# Average-current rule and stress ripple in a gigahertz copper clock line

## Problem

A long copper line is blocked at its end $x=0$ and occupies $x\ge 0$. Rigid surroundings fix its volume. The current density $j(t)$ counts as positive when electrons enter at $x=0$ and flow towards $+x$. Tensile stress $\sigma$ is positive. The stress is uniform, $\sigma=\sigma_0$, at $t=0$, and a void nucleates when the stress at $x=0$ first reaches $\sigma_c$. All drives below have the same peak current density $j_p$ and the same constant line temperature $T$.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 378 K | given |
| Peak current density $j_p$ | 2 × 10¹⁰ A/m² | given |
| Clock frequency $f=1/P$ | 1 GHz | given |
| Elastic constant $C_{11}$ of Cu | 168.3 GPa | compiled value, Blaschke, room temperature |
| Elastic constant $C_{12}$ of Cu | 121.2 GPa | compiled value, Blaschke, room temperature |
| Effective atomic diffusivity $D$ | 2 × 10⁻²⁰ m²/s | assumed |
| Atomic volume $\Omega$ | 0.0118 nm³ | assumed |
| Effective charge number $Z^*$ (magnitude) | 1 | assumed |
| Resistivity $\rho$ | 3 × 10⁻⁸ Ω m | assumed |
| Initial stress $\sigma_0$ | 100 MPa | assumed |
| Critical stress $\sigma_c$ | 300 MPa | assumed |

The model keeps the elastic constants at their room-temperature values. Find

1. the nucleation time $t_{dc}$ under constant current $j_p$;
2. the nucleation time under unipolar pulses of height $j_p$, frequency $f$ and duty $r=$ 0.4;
3. the ripple under a symmetric square current $\pm j_p$ at frequency $f$, and the frequency above which this current nucleates no void;
4. the nucleation time if the clock current is $+j_p$ for a share $q=$ 0.55 of each period and $-j_p$ for the rest.

## Solution

### Stress equation

Tension lowers the chemical potential of an atom by $\Omega\sigma$, and the electron wind pushes it with the force $Z^*e\rho j$. With the atomic concentration $1/\Omega$, the atomic flux towards $+x$ is

$$J=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad G(t)=\frac{Z^*e\rho\, j(t)}{\Omega}.$$

At fixed volume, a loss of atoms stretches the remaining metal. To first order, the concentration $C$ obeys $\Omega\,dC=-d\sigma/B$, where $B=(C_{11}+2C_{12})/3$ is the bulk modulus of a cubic crystal. Conservation of atoms, $\partial C/\partial t=-\partial J/\partial x$, then gives the Korhonen equation

$$\frac{\partial\sigma}{\partial t}=\frac{\partial}{\partial x}\left[\kappa\left(\frac{\partial\sigma}{\partial x}+G\right)\right],\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

Here $\kappa$ is constant and $G$ is uniform along the line. The drive therefore enters through the blocked end alone, where $J=0$ requires $\partial\sigma/\partial x=-G(t)$.

The numerical values are

- $B$ = (168.3 GPa + 2 × 121.2 GPa)/3 = 137 GPa;
- $\kappa$ = (2 × 10⁻²⁰ m²/s)(137 GPa)(0.0118 nm³)/($k_B$ × 378 K) = 6.19 × 10⁻¹⁸ m²/s;
- $G_p=Z^*e\rho j_p/\Omega$ = 1 × $e$ × (3 × 10⁻⁸ Ω m)(2 × 10¹⁰ A/m²)/(0.0118 nm³) = 8.15 × 10¹² Pa/m;
- $\Delta\sigma=\sigma_c-\sigma_0$ = 200 MPa.

### Part 1: constant current

For constant $G$ the solution that starts from $\sigma_0$ is

$$\sigma-\sigma_0=G\left[2\sqrt{\frac{\kappa t}{\pi}}\,e^{-x^2/4\kappa t}-x\,\mathrm{erfc}\frac{x}{2\sqrt{\kappa t}}\right].$$

Its slope is $-G\,\mathrm{erfc}(x/2\sqrt{\kappa t})$, which equals $-G$ at $x=0$. The end stress rises by $2G\sqrt{\kappa t/\pi}$. Setting this rise equal to $\Delta\sigma$ with $G=G_p$ gives

$$t_{dc}=\frac{\pi}{4\kappa}\left(\frac{\Delta\sigma}{G_p}\right)^2.$$

The ratio $\Delta\sigma/G_p$ is 2.45 × 10⁻⁵ m. Hence $t_{dc}$ = (π/4)(2.45 × 10⁻⁵ m)²/(6.19 × 10⁻¹⁸ m²/s) = 7.65 × 10⁷ s, or 2.42 Julian years of 31557600 s each.

### Response to a varying current

The equation is linear, so a varying drive is a superposition of steps. Integration by parts of the superposed step responses gives

$$\sigma(0,t)-\sigma_0=\sqrt{\frac{\kappa}{\pi}}\int_0^t\frac{G(t-u)}{\sqrt u}\,du .$$

Split the drive into its mean over a period, $\bar G$, and a deviation $g(t)$ of zero mean:

$$\sigma(0,t)-\sigma_0=2\bar G\sqrt{\frac{\kappa t}{\pi}}+w(t),\qquad w(t)=\sqrt{\frac{\kappa}{\pi}}\int_0^t\frac{g(t-u)}{\sqrt u}\,du .$$

**Steady ripple.** Consider a harmonic $G_n\cos(n\omega t+\varphi_n)$ of the drive, with $\omega=2\pi f$. A stress $\mathrm{Re}\,[A\,e^{-px+i(n\omega t+\varphi_n)}]$ satisfies the diffusion equation if $p^2=in\omega/\kappa$, and it decays into the line if $\mathrm{Re}\,p>0$. The blocked end requires $pA=G_n$, so that

$$A=G_n\sqrt{\frac{\kappa}{n\omega}}\;e^{-i\pi/4}.$$

Each harmonic of the end stress has amplitude $G_n\sqrt{\kappa/n\omega}$ and lags its drive by $\pi/4$. Its amplitude falls by a factor $e$ over the depth $\sqrt{2\kappa/n\omega}$.

**Bound that includes the start.** Let the drive have two levels that differ by $\Delta G$, with the upper level held for a share $r$ of each period $P$. Then $g=(1-r)\Delta G$ on the upper level and $g=-r\Delta G$ on the lower one.

Cut the integral for $w$ at the switching instants. Complete intervals carry equal areas $r(1-r)\Delta G\,P$ of alternating sign, and the weight $u^{-1/2}$ falls with $u$. From the second piece on, the contributions therefore alternate and shrink; a last piece cut short by the start of the current shrinks further. Their sum has the sign of the second piece and does not exceed it in size. Since the first piece has the opposite sign, $|w|$ is at most the larger of the first two pieces.

A piece of duration $d$ has a weight integral of at most $2\sqrt d$. With $d=rP$ on the upper level and $d=(1-r)P$ on the lower one,

$$|w(t)|\le W=2\Delta G\sqrt{\frac{\kappa P}{\pi}}\;\max\left[(1-r)\sqrt r,\; r\sqrt{1-r}\right]\quad\text{for all }t .$$

The start-up transient is thus included in $W$. For $\bar G>0$ and $W<\Delta\sigma$, nucleation cannot occur before the mean part reaches $\Delta\sigma-W$, and it has occurred once the mean part reaches $\Delta\sigma+W$. Hence

$$\left(1-\frac{W}{\Delta\sigma}\right)^2\le\frac{t_{nuc}}{t_{dc}\,(G_p/\bar G)^2}\le\left(1+\frac{W}{\Delta\sigma}\right)^2 .$$

For $W/\Delta\sigma\to0$ this becomes the average-current rule $t_{nuc}=t_{dc}(G_p/\bar G)^2$.

### Part 2: unipolar pulses

The levels are $G_p$ and 0, so $\Delta G=G_p$ and $\bar G=rG_p$. The rule gives

$$t_{nuc}=\frac{t_{dc}}{r^2},$$

which is (2.42 years)/(0.4)² = 15.1 years. The bound on the ripple is $W$ = 0.274 Pa, and $W/\Delta\sigma$ = 1.37 × 10⁻⁹. The bracket above therefore confines the relative error of the rule to about $2W/\Delta\sigma$ = 2.74 × 10⁻⁹.

### Part 3: symmetric clock current

Now $\bar G=0$, $\Delta G=2G_p$ and $r=1/2$. The stress has no growing part, and the bound becomes

$$|\sigma(0,t)-\sigma_0|\le 2G_p\sqrt{\frac{\kappa}{\omega}} .$$

If the current starts with a positive half-period, the end stress attains this bound at $t=P/2$, because the line has then seen a constant drive $G_p$ for that time. At 1 GHz the bound is 2(8.15 × 10¹² Pa/m)[(6.19 × 10⁻¹⁸ m²/s)/(6.28 × 10⁹ s⁻¹)]^(1/2) = 0.511 Pa.

The square wave has the harmonics $G_n=4G_p/(n\pi)$ for odd $n$. The steady ripple of its fundamental has the amplitude $(4/\pi)G_p\sqrt{\kappa/\omega}$ = 0.326 Pa and lags the fundamental of the current by $\pi/4$. The first peak is larger than this amplitude by the factor $\pi/2$.

The depth $\sqrt{2\kappa/\omega}$ is 4.44 × 10⁻¹⁴ m, less than the length $\Omega^{1/3}$ = 2.28 × 10⁻¹⁰ m. The ripple values at this frequency are therefore results of the continuum equation, not stresses resolved on the atomic scale.

No void nucleates if the bound stays below $\Delta\sigma$:

$$\omega>4\kappa\left(\frac{G_p}{\Delta\sigma}\right)^2,\qquad\text{or}\qquad f>f_s=\frac{1}{2t_{dc}} .$$

The second form says that each half-period must be shorter than the constant-current nucleation time. Here $f_s$ = 1/(2 × 7.65 × 10⁷ s) = 6.54 × 10⁻⁹ Hz, and the clock frequency lies above it. At or below $f_s$, a current that starts with a positive half-period nucleates a void within that half-period.

The fundamental's steady amplitude alone would set the limit at $\omega=\kappa(G_1/\Delta\sigma)^2$, which is lower than $2\pi f_s$ by the factor $4/\pi^2$. At that lower frequency the first half-period would drive the end stress past $\sigma_c$.

### Part 4: unequal half-periods

With $+j_p$ for the share $q$ and $-j_p$ for the rest, $\bar G=(2q-1)G_p$. For $q>1/2$ the end $x=0$ goes into growing tension, and the rule gives

$$t_{nuc}=\frac{t_{dc}}{(2q-1)^2},$$

which is (2.42 years)/(0.100)² = 242 years. The bound with $\Delta G=2G_p$ and $r=q$ gives $W/\Delta\sigma$ = 2.67 × 10⁻⁹.

## Results for the model line

| Drive with peak $j_p$ | Mean drive | Nucleation time |
|---|---|---|
| constant | $G_p$ | 2.42 years |
| unipolar, duty 0.4 | $rG_p$ | 15.1 years |
| symmetric clock, 1 GHz | 0 | no nucleation |
| clock with positive share 0.55 | $(2q-1)G_p$ | 242 years |

These results hold for constant $\kappa$, equal temperature in all cases, a half-infinite line and nucleation at its blocked end. The times rest on the assumed parameters and belong to the model line.

The two curves meet at a share of 1, where both drives become the constant current, and they separate towards a share of 1/2, where the time for the clock current rises steeply. Plotted is the nucleation time from the average-current rule against the share of each period spent at $+j_p$, with the rest spent either at $-j_p$ or at zero current. The peak current density is held at 2 × 10¹⁰ A/m² and the temperature at 378 K.

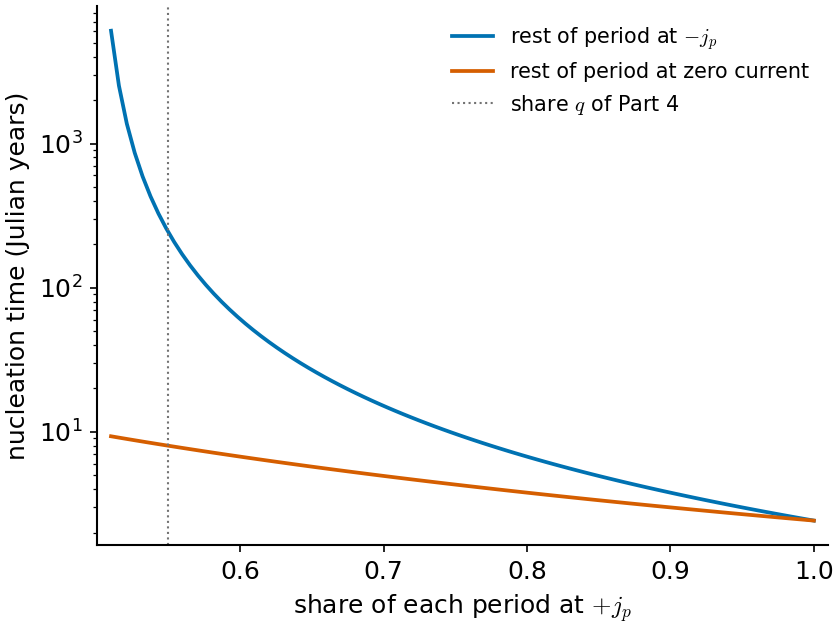

